\section{Loss of the variational upper bound under localisation}

The locality approximation replaces the nonlocal part of a pseudopotential by a multiplicative potential built from a trial function. We derive the difference between the energy functionals before and after this replacement. It follows that the localised energy $E_{\mathrm{LA}}$ does not exceed the variational energy $E_{\mathrm{VMC}}$ of the trial function, but can lie below the ground-state energy $E_0$ of the pseudopotential Hamiltonian.

\subsection{Premises and conventions}

Consider $N$ electrons in Hartree atomic units. The symbol $R$ collects their positions and spin labels, and $\int dR$ includes the sum over spins. The Hamiltonian is
\begin{equation}
H=K+U+V,\qquad K=-\frac12\nabla^2=-\frac12\sum_{i=1}^{N}\nabla_i^2 .
\label{eq:H}
\end{equation}
The real multiplicative potential $U(R)$ is symmetric under electron exchange and contains the electron repulsion and the local part of the pseudopotential. The nonlocal part acts through a kernel,
\begin{equation}
(V\Phi)(R)=\int dR'\,V(R,R')\,\Phi(R') .
\end{equation}
We use four premises.
\begin{enumerate}
\item The kernel is real, obeys $V(R,R')=V(R',R)$, and is unchanged when the same permutation of electrons is applied to both arguments. On antisymmetric functions $H$ is self-adjoint and bounded below, and $E_0$ is the bottom of its spectrum.
\item The trial function $\Psi_T$ is real, antisymmetric and normalised, and its zeros form a set of measure zero. The functions $K\Psi_T$, $U\Psi_T$ and $V\Psi_T$ are square integrable.
\item The weighted kernel
\begin{equation}
G(R,R')=\Psi_T(R)\,V(R,R')\,\Psi_T(R')
\label{eq:G}
\end{equation}
is absolutely integrable over both arguments. By the first premise it is symmetric in them.
\item Energies are minimised over the \emph{admissible} functions $\Phi=f\Psi_T$, where $f$ is real, not identically zero, symmetric under electron exchange, bounded and Lipschitz continuous. Such functions are antisymmetric and vanish wherever $\Psi_T$ does. This is the form in which we impose the fixed-node condition.
\end{enumerate}

A semilocal pseudopotential has the symmetry required in the first premise. For an ion at the origin with real radial potentials $v_l(r)$, the addition theorem of the spherical harmonics gives the one-electron kernel
\begin{equation}
v(\mathbf r,\mathbf r')=\sum_{l=0}^{l_{\max}} v_l(r)\,\frac{\delta(r-r')}{r^2}\,\frac{2l+1}{4\pi}\,P_l(\hat{\mathbf r}\cdot\hat{\mathbf r}') ,
\end{equation}
which is real and symmetric. The kernel $V(R,R')$ is the sum of such terms over ions and electrons, each multiplied by delta functions in the remaining coordinates and in the spins. For kernels of this kind, the sign and modulus of $G$ refer to the coefficient of the delta functions.

The variational Monte Carlo energy and the fixed-node energy of the full Hamiltonian are
\begin{equation}
E_{\mathrm{VMC}}=\langle\Psi_T|H|\Psi_T\rangle,\qquad
E_{\mathrm{FN}}=\inf_{\Phi=f\Psi_T}\frac{\langle\Phi|H|\Phi\rangle}{\langle\Phi|\Phi\rangle},
\end{equation}
with the kinetic term understood as $\frac12\int dR\,|\nabla\Phi|^2$. Admissible functions are antisymmetric, so the Rayleigh--Ritz principle gives $E_0\le E_{\mathrm{FN}}$. The choice $f=1$ is admissible, so
\begin{equation}
E_0\le E_{\mathrm{FN}}\le E_{\mathrm{VMC}} .
\label{eq:RR}
\end{equation}

We also use a finite-basis version of these premises. There $R$ labels orthonormal basis states, integrals are sums, $K$ and $V$ are real symmetric matrices, $U$ is diagonal, and no component of $\Psi_T$ vanishes. Every nonzero real vector can then be written as $f\Psi_T$, so that $E_{\mathrm{FN}}=E_0$.

\subsection{The localised Hamiltonian}

Diffusion Monte Carlo propagates the product of a wave function and $\Psi_T$ in imaginary time. To first order in the time step $\tau$, the nonlocal term contributes to this propagation the kernel
\begin{equation}
\Psi_T(R)\,\langle R|1-\tau V|R'\rangle\,\frac{1}{\Psi_T(R')}
=\delta(R-R')-\tau\,\frac{G(R,R')}{\Psi_T(R')^2}.
\label{eq:weight}
\end{equation}
A move from $R'$ to $R\ne R'$ with $G>0$ has a negative weight, which cannot be a probability. The locality approximation removes the nonlocal moves of both signs by the replacement
\begin{equation}
H_{\mathrm{LA}}=K+U+W,\qquad
W(R)=\frac{(V\Psi_T)(R)}{\Psi_T(R)} .
\label{eq:HLA}
\end{equation}
By the second premise $W$ is defined almost everywhere. It is symmetric under exchange, being a ratio of two antisymmetric functions. The localised energy is
\begin{equation}
E_{\mathrm{LA}}=\inf_{\Phi=f\Psi_T}\frac{\langle\Phi|H_{\mathrm{LA}}|\Phi\rangle}{\langle\Phi|\Phi\rangle},
\label{eq:ELA}
\end{equation}
which we take to be finite. Since $W\Psi_T=V\Psi_T$, the two Hamiltonians act identically on the trial function and share one local energy $E_L$:
\begin{equation}
H_{\mathrm{LA}}\Psi_T=H\Psi_T=E_L(R)\,\Psi_T .
\label{eq:same}
\end{equation}

Suppose that the infimum in Eq.~\eqref{eq:ELA} is attained at a normalised function $\Phi_{\mathrm{LA}}=f_{\mathrm{LA}}\Psi_T$ whose overlap with $\Psi_T$ is not zero. The variation $f_{\mathrm{LA}}\to f_{\mathrm{LA}}+\eta$, with a small constant $\eta$, is admissible and adds $\eta\Psi_T$ to the function. Stationarity at $\eta=0$ requires $\langle\Phi_{\mathrm{LA}}|H_{\mathrm{LA}}|\Psi_T\rangle=E_{\mathrm{LA}}\langle\Phi_{\mathrm{LA}}|\Psi_T\rangle$. With Eq.~\eqref{eq:same} this becomes
\begin{equation}
E_{\mathrm{LA}}=\frac{\langle\Phi_{\mathrm{LA}}|H|\Psi_T\rangle}{\langle\Phi_{\mathrm{LA}}|\Psi_T\rangle}
=\frac{\int dR\,\Phi_{\mathrm{LA}}\Psi_T\,E_L}{\int dR\,\Phi_{\mathrm{LA}}\Psi_T}.
\label{eq:mixed}
\end{equation}
Thus $E_{\mathrm{LA}}$ is the mixed estimator of diffusion Monte Carlo, the average of the local energy over the distribution $\Phi_{\mathrm{LA}}\Psi_T$. The full $H$ appears in Eq.~\eqref{eq:mixed}, but between two different functions, so the Rayleigh--Ritz principle does not apply to this quotient.

\subsection{Difference of the two energy functionals}

Let $\Phi=f\Psi_T$ be admissible. The terms $K$ and $U$ are common to $H$ and $H_{\mathrm{LA}}$ and cancel in the difference
\begin{equation}
D[f]\equiv\langle\Phi|H|\Phi\rangle-\langle\Phi|H_{\mathrm{LA}}|\Phi\rangle
=\langle\Phi|V|\Phi\rangle-\langle\Phi|W|\Phi\rangle .
\label{eq:Ddef}
\end{equation}
Inserting $\Phi=f\Psi_T$ in the first term and using Eq.~\eqref{eq:G} gives
\begin{equation}
\langle\Phi|V|\Phi\rangle=\iint dR\,dR'\,G(R,R')\,f(R)\,f(R') .
\label{eq:Vform}
\end{equation}
In the second term one factor $\Psi_T$ from $\Phi^2$ cancels the denominator of $W$:
\begin{align}
\langle\Phi|W|\Phi\rangle
&=\int dR\,f(R)^2\,\Psi_T(R)\int dR'\,V(R,R')\,\Psi_T(R')\nonumber\\
&=\iint dR\,dR'\,G(R,R')\,f(R)^2 .
\label{eq:Wform}
\end{align}
Because $f$ is bounded and $G$ is absolutely integrable, both double integrals converge absolutely, even if $W$ diverges at the nodes. Fubini's theorem therefore allows the order of integration to be exchanged. Renaming $R\leftrightarrow R'$ in Eq.~\eqref{eq:Wform} and using the symmetry of $G$ yields the same integral with $f(R')^2$ in place of $f(R)^2$. The mean of the two expressions is
\begin{equation}
\langle\Phi|W|\Phi\rangle=\frac12\iint dR\,dR'\,G(R,R')\left[f(R)^2+f(R')^2\right].
\label{eq:Wsym}
\end{equation}
We subtract Eq.~\eqref{eq:Wsym} from Eq.~\eqref{eq:Vform} and use $ab-\frac12(a^2+b^2)=-\frac12(a-b)^2$. The result is
\begin{equation}
\begin{split}
&\langle\Phi|H|\Phi\rangle-\langle\Phi|H_{\mathrm{LA}}|\Phi\rangle\\
&\qquad=-\frac12\iint dR\,dR'\,V(R,R')\,\Psi_T(R)\,\Psi_T(R')\,\left[f(R)-f(R')\right]^2 .
\end{split}
\label{eq:identity}
\end{equation}
No property of $K$ has entered beyond its cancellation, so the identity holds in the finite basis as well. Elements with $R=R'$ do not contribute, and the right-hand side vanishes for constant $f$.

The square in Eq.~\eqref{eq:identity} is non-negative, so the sign of each contribution is set by $G$. Write $G=G_+-G_-$ with $G_\pm=\max(\pm G,0)$, and define
\begin{equation}
D_\pm[f]=\frac12\iint dR\,dR'\,G_\pm(R,R')\left[f(R)-f(R')\right]^2\ge0 .
\end{equation}
Then $D=D_--D_+$, and the identity reads
\begin{equation}
\langle\Phi|H_{\mathrm{LA}}|\Phi\rangle=\langle\Phi|H|\Phi\rangle+D_+[f]-D_-[f] .
\label{eq:split}
\end{equation}
Localising elements with $V(R,R')\Psi_T(R)\Psi_T(R')>0$ raises the energy functional, and localising elements for which this product is negative lowers it. The product is negative when a negative kernel connects configurations at which $\Psi_T$ has the same sign, and when a positive kernel connects configurations at which it has opposite signs.

\subsection{The bound that survives}

For $f=1$ we have $D=0$, so the quotient in Eq.~\eqref{eq:ELA} takes the value $E_{\mathrm{VMC}}$. An infimum does not exceed any of the values over which it is taken. Hence, whatever the signs of $G$,
\begin{equation}
E_{\mathrm{LA}}\le E_{\mathrm{VMC}} .
\label{eq:upper}
\end{equation}
To see when the inequality is strict, take $f=1+\eta g$ with $g$ symmetric, bounded and Lipschitz continuous. Expanding the quotient in $\eta$ and using Eq.~\eqref{eq:same}, we find
\begin{equation}
\frac{\langle\Phi|H_{\mathrm{LA}}|\Phi\rangle}{\langle\Phi|\Phi\rangle}
=E_{\mathrm{VMC}}+2\eta\int dR\,g\,\Psi_T^2\,(E_L-E_{\mathrm{VMC}})+O(\eta^2).
\end{equation}
Unless $E_L$ is constant almost everywhere, some $g$ makes the integral nonzero, and a small $\eta$ of the opposite sign lowers the quotient. Therefore $E_{\mathrm{LA}}<E_{\mathrm{VMC}}$ whenever $\Psi_T$ is not an eigenfunction of $H$.

In the continuum the remaining case follows from the product rule, in the form
\begin{equation}
|\nabla(f\Psi_T)|^2=\Psi_T^2\,|\nabla f|^2+\nabla(f^2\Psi_T)\cdot\nabla\Psi_T .
\end{equation}
Integrating the last term by parts and adding the potentials $U$ and $W$ gives
\begin{equation}
\langle\Phi|H_{\mathrm{LA}}|\Phi\rangle=\int dR\,\Psi_T^2\left[\frac12|\nabla f|^2+E_L\,f^2\right].
\end{equation}
If $E_L$ is constant, the quotient is smallest for constant $f$, and $E_{\mathrm{LA}}=E_{\mathrm{VMC}}=E_L$. In particular, $E_{\mathrm{LA}}=E_0$ when $\Psi_T$ is a ground state of $H$.

\subsection{The bound that is lost}

Equations~\eqref{eq:RR} and \eqref{eq:upper} place both $E_0$ and $E_{\mathrm{LA}}$ below $E_{\mathrm{VMC}}$ without ordering them. Their order depends on $D$. If $G\ge0$ for all $R\ne R'$, then $D_-=0$, and taking the infimum in Eq.~\eqref{eq:split} gives $E_{\mathrm{LA}}\ge E_{\mathrm{FN}}\ge E_0$. If instead $G\le0$ for all $R\ne R'$, then $D_+=0$, and the same step gives $E_{\mathrm{LA}}\le E_{\mathrm{FN}}$.

For a kernel with both signs, suppose that the two infima are attained at normalised functions $\Phi_{\mathrm{FN}}=f_{\mathrm{FN}}\Psi_T$ and $\Phi_{\mathrm{LA}}=f_{\mathrm{LA}}\Psi_T$. Each is admissible in the minimisation that defines the other, so Eq.~\eqref{eq:Ddef} gives
\begin{align}
E_{\mathrm{LA}}&\le\langle\Phi_{\mathrm{FN}}|H_{\mathrm{LA}}|\Phi_{\mathrm{FN}}\rangle=E_{\mathrm{FN}}-D[f_{\mathrm{FN}}],\\
E_{\mathrm{FN}}&\le\langle\Phi_{\mathrm{LA}}|H|\Phi_{\mathrm{LA}}\rangle=E_{\mathrm{LA}}+D[f_{\mathrm{LA}}].
\label{eq:pure}
\end{align}
Together these enclose the shift caused by localisation:
\begin{equation}
D[f_{\mathrm{FN}}]\le E_{\mathrm{FN}}-E_{\mathrm{LA}}\le D[f_{\mathrm{LA}}] .
\label{eq:bracket}
\end{equation}
The left inequality supplies a sufficient condition for the loss of the upper bound,
\begin{equation}
D[f_{\mathrm{FN}}]>E_{\mathrm{FN}}-E_0
\quad\Longrightarrow\quad E_{\mathrm{LA}}<E_0 .
\label{eq:criterion}
\end{equation}
The bound thus fails when the net lowering $D_--D_+$, evaluated in the fixed-node state, exceeds the fixed-node error. If a normalised ground state $\Phi_0=f_0\Psi_T$ of $H$ is itself admissible, the fixed-node error is zero and $D[f_0]>0$ suffices. By Eq.~\eqref{eq:pure}, the expectation value of the full $H$ in $\Phi_{\mathrm{LA}}$ remains an upper bound to $E_0$. It differs from the mixed estimator \eqref{eq:mixed} by $D[f_{\mathrm{LA}}]$.

The role of the negative elements can be isolated by leaving them nonlocal. Let $V_>$ be the part of the kernel on which $G>0$, and let $V_<=V-V_>$. Both parts are symmetric. Define the sign-selective Hamiltonian
\begin{equation}
H_{\mathrm S}=K+U+V_<+\frac{V_>\Psi_T}{\Psi_T},
\end{equation}
whose remaining nonlocal moves have non-negative weights in Eq.~\eqref{eq:weight}. Applying Eq.~\eqref{eq:identity} to $V_>$ and then using Eq.~\eqref{eq:split}, we obtain
\begin{equation}
\langle\Phi|H_{\mathrm S}|\Phi\rangle
=\langle\Phi|H|\Phi\rangle+D_+[f]
=\langle\Phi|H_{\mathrm{LA}}|\Phi\rangle+D_-[f].
\end{equation}
Both $D_\pm$ are non-negative and vanish at $f=1$. The infimum $E_{\mathrm S}$ of the corresponding quotient therefore satisfies
\begin{equation}
E_0\le E_{\mathrm{FN}}\le E_{\mathrm S}\le E_{\mathrm{VMC}},\qquad E_{\mathrm{LA}}\le E_{\mathrm S}.
\end{equation}
The upper bound to $E_0$ survives the localisation of the elements with $G>0$. It can be lost in the further step from $H_{\mathrm S}$ to $H_{\mathrm{LA}}$, which localises those with $G<0$.

\subsection{Two-state model}

A basis of two states is enough to realise Eq.~\eqref{eq:criterion}. Take
\begin{equation}
K+U=\begin{pmatrix}0&-t\\-t&\Delta\end{pmatrix},\qquad
V=\begin{pmatrix}0&-v\\-v&0\end{pmatrix},\qquad
\Psi_T=\frac{1}{\sqrt{1+r^2}}\begin{pmatrix}1\\ r\end{pmatrix},
\end{equation}
with $t>0$, $v>0$ and $r>0$. The kinetic coupling $t$ is kept, the nonlocal coupling $v$ is localised, and $r$ now denotes the ratio of the trial amplitudes. The off-diagonal element $G_{12}=-vr/(1+r^2)$ is negative. Consequently $D_+=0$, $H_{\mathrm S}=H$ and $E_{\mathrm S}=E_{\mathrm{FN}}=E_0$.

Put $w=t+v$. For an eigenvector of $H$ proportional to $(1,r_0)^{\mathsf T}$, the two rows of the eigenvalue equation give
\begin{equation}
E_0=-w\,r_0=\Delta-\frac{w}{r_0},\qquad
r_0=\frac{\sqrt{\Delta^2+4w^2}-\Delta}{2w}.
\label{eq:E0}
\end{equation}
We have chosen the positive root of $w r_0^2+\Delta r_0-w=0$. It belongs to the ground state, because the other eigenvalue, $\Delta-E_0=w/r_0$, is positive while $E_0$ is negative. The diagonal elements of $H-E_0$ are $wr_0$ and $w/r_0$. For a normalised vector proportional to $(1,\rho)^{\mathsf T}$, the expectation value of $H$ is therefore
\begin{equation}
\mathcal E(\rho)=E_0+\frac{w r_0-2w\rho+w\rho^2/r_0}{1+\rho^2}
=E_0+\frac{w\,(\rho-r_0)^2}{r_0\,(1+\rho^2)},
\label{eq:Erho}
\end{equation}
and $E_{\mathrm{VMC}}=\mathcal E(r)$.

Equation~\eqref{eq:HLA} gives $W_1=-vr$ and $W_2=-v/r$, so that
\begin{equation}
H_{\mathrm{LA}}=\begin{pmatrix}-vr&-t\\-t&\Delta-v/r\end{pmatrix}.
\end{equation}
Its lower eigenvalue is
\begin{equation}
E_{\mathrm{LA}}=\frac{\Delta-v(r+1/r)}{2}-\sqrt{\frac{\left[\Delta+v(r-1/r)\right]^2}{4}+t^2},
\label{eq:ELAmodel}
\end{equation}
and the first row of the eigenvalue equation gives the amplitude ratio of $\Phi_{\mathrm{LA}}$ as $\rho_{\mathrm{LA}}=-(E_{\mathrm{LA}}+vr)/t$.

The double sum in Eq.~\eqref{eq:identity} has two equal terms. For the normalised vector with ratio $\rho$, the values of $f$ obey $(f_1-f_2)^2=(1+r^2)(1-\rho/r)^2/(1+\rho^2)$. Writing $D(\rho)$ for $D[f]$, we have
\begin{equation}
D(\rho)=-G_{12}\,(f_1-f_2)^2=\frac{v\,(\rho-r)^2}{r\,(1+\rho^2)} .
\label{eq:Drho}
\end{equation}
At $\rho=r_0$ this is positive for every $r\ne r_0$. Equations~\eqref{eq:criterion} and \eqref{eq:Erho} then give
\begin{equation}
E_{\mathrm{LA}}<E_0<E_{\mathrm{VMC}}\qquad(r\ne r_0).
\label{eq:order}
\end{equation}

The size of the violation follows from the matrix $M=H_{\mathrm{LA}}-E_0$. Measure the error of the trial function by $s=\ln(r/r_0)$. With Eq.~\eqref{eq:E0},
\begin{equation}
M=\begin{pmatrix}r_0\,(w-v e^{s})&-t\\-t&(w-v e^{-s})/r_0\end{pmatrix},
\label{eq:M}
\end{equation}
and, since $t=w-v$,
\begin{equation}
\det M=w^2+v^2-2wv\cosh s-t^2=-4wv\,\sinh^2\frac{s}{2}.
\end{equation}
For $s\ne0$ the determinant is negative, so the eigenvalues $\lambda_\pm$ of $M$ have opposite signs. The negative one is $\lambda_-=E_{\mathrm{LA}}-E_0$, in agreement with Eq.~\eqref{eq:order}. At $s=0$ the eigenvalues are $\lambda_-=0$ and $\lambda_+=t(r_0+1/r_0)$. They are smooth functions of $s$, since $t>0$ keeps them distinct. Expanding $\lambda_-=\det M/\lambda_+$ and Eq.~\eqref{eq:Erho} about $s=0$ gives
\begin{align}
E_{\mathrm{LA}}-E_0&=-\frac{v}{t}\,\frac{w\,s^2}{r_0+1/r_0}+O(s^3),\\
E_{\mathrm{VMC}}-E_0&=\frac{w\,s^2}{r_0+1/r_0}+O(s^3).
\end{align}
Both errors are of second order in the error of the trial function, and their ratio tends to
\begin{equation}
\lim_{s\to0}\frac{E_{\mathrm{LA}}-E_0}{E_{\mathrm{VMC}}-E_0}=-\frac{v}{t}.
\label{eq:ratio}
\end{equation}
The second-order behaviour requires $t>0$. At $t=0$ the matrix \eqref{eq:M} is diagonal, with elements $vr_0(1-e^{s})$ and $v(1-e^{-s})/r_0$. One of them is negative for either sign of $s$, and the violation is of first order in $|s|$.

By Eq.~\eqref{eq:order}, the trial function $r=r_0$ that minimises $E_{\mathrm{VMC}}$ maximises $E_{\mathrm{LA}}$. Moreover, the lower eigenvalue of $H_{\mathrm{LA}}$ does not exceed the diagonal element $-vr$, so $E_{\mathrm{LA}}\to-\infty$ as $r\to\infty$. Minimising $E_{\mathrm{LA}}$ over trial functions therefore does not lead to the ground state of this model.

\subsection{Numerical illustration}

We take the assumed model parameters $\Delta=3$~eV, $t=1.5$~eV and $v=0.5$~eV. Equation~\eqref{eq:E0} gives $r_0=0.500$ and $E_0=-1.0000$~eV. For the two trial ratios $r=0.6$ and $r=0.8$, Eqs.~\eqref{eq:Erho}, \eqref{eq:ELAmodel} and \eqref{eq:Drho} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $r=0.6$ & $r=0.8$\\
\hline
$E_{\mathrm{VMC}}$ (eV) & $-0.9706$ & $-0.7805$\\
$E_{\mathrm{LA}}$ (eV) & $-1.0086$ & $-1.0558$\\
$\rho_{\mathrm{LA}}$ & $0.4724$ & $0.4372$\\
$\langle\Phi_{\mathrm{LA}}|H|\Phi_{\mathrm{LA}}\rangle=\mathcal E(\rho_{\mathrm{LA}})$ (eV) & $-0.9975$ & $-0.9868$\\
$D(r_0)$ (meV) & $6.7$ & $45.0$\\
$E_0-E_{\mathrm{LA}}$ (meV) & $8.6$ & $55.8$\\
$D(\rho_{\mathrm{LA}})$ (meV) & $11.1$ & $69.1$\\
$(E_{\mathrm{LA}}-E_0)/(E_{\mathrm{VMC}}-E_0)$ & $-0.292$ & $-0.254$\\
\hline
\end{tabular}
\end{center}

In both columns $E_0-E_{\mathrm{LA}}$ lies between $D(r_0)$ and $D(\rho_{\mathrm{LA}})$, as Eq.~\eqref{eq:bracket} requires. Adding $D(\rho_{\mathrm{LA}})$ to $E_{\mathrm{LA}}$ gives the expectation value of the full Hamiltonian in $\Phi_{\mathrm{LA}}$, which lies above $E_0$. The ratio of the two errors is closer to the limit $-v/t=-0.333$ of Eq.~\eqref{eq:ratio} for the trial function nearer to the ground state. The trial function with $r=0.8$ has the higher variational energy and yet the lower localised energy: its $E_{\mathrm{VMC}}$ lies $219.5$~meV above the ground-state energy of the model, and its $E_{\mathrm{LA}}$ lies $55.8$~meV below it.

The plot below shows $E_{\mathrm{VMC}}$, $E_{\mathrm{LA}}$ and $\langle\Phi_{\mathrm{LA}}|H|\Phi_{\mathrm{LA}}\rangle$ as functions of the trial ratio $r$, at fixed $\Delta=3$~eV, $t=1.5$~eV and $v=0.5$~eV. All three curves touch $E_0$ at $r_0=0.500$, where $E_{\mathrm{VMC}}$ has its minimum and $E_{\mathrm{LA}}$ its maximum. On either side $E_{\mathrm{LA}}$ falls below $E_0$, while the two expectation values of the full Hamiltonian stay above it.

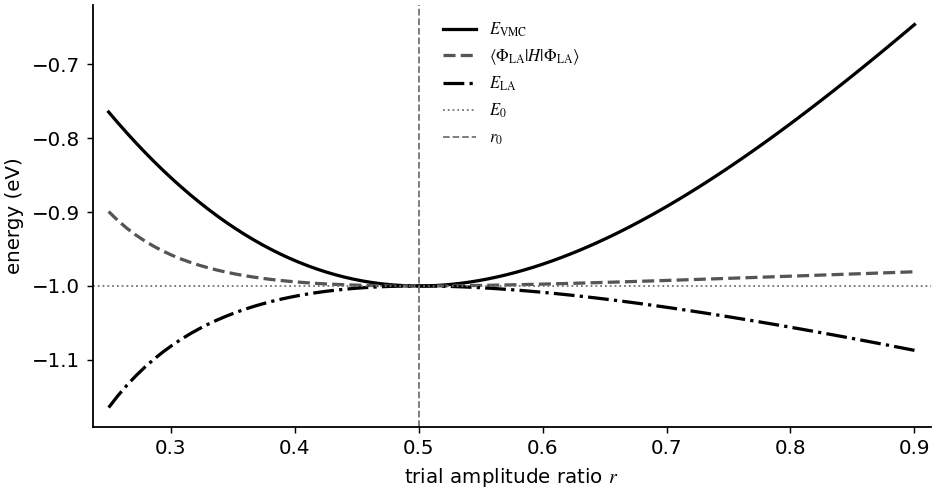

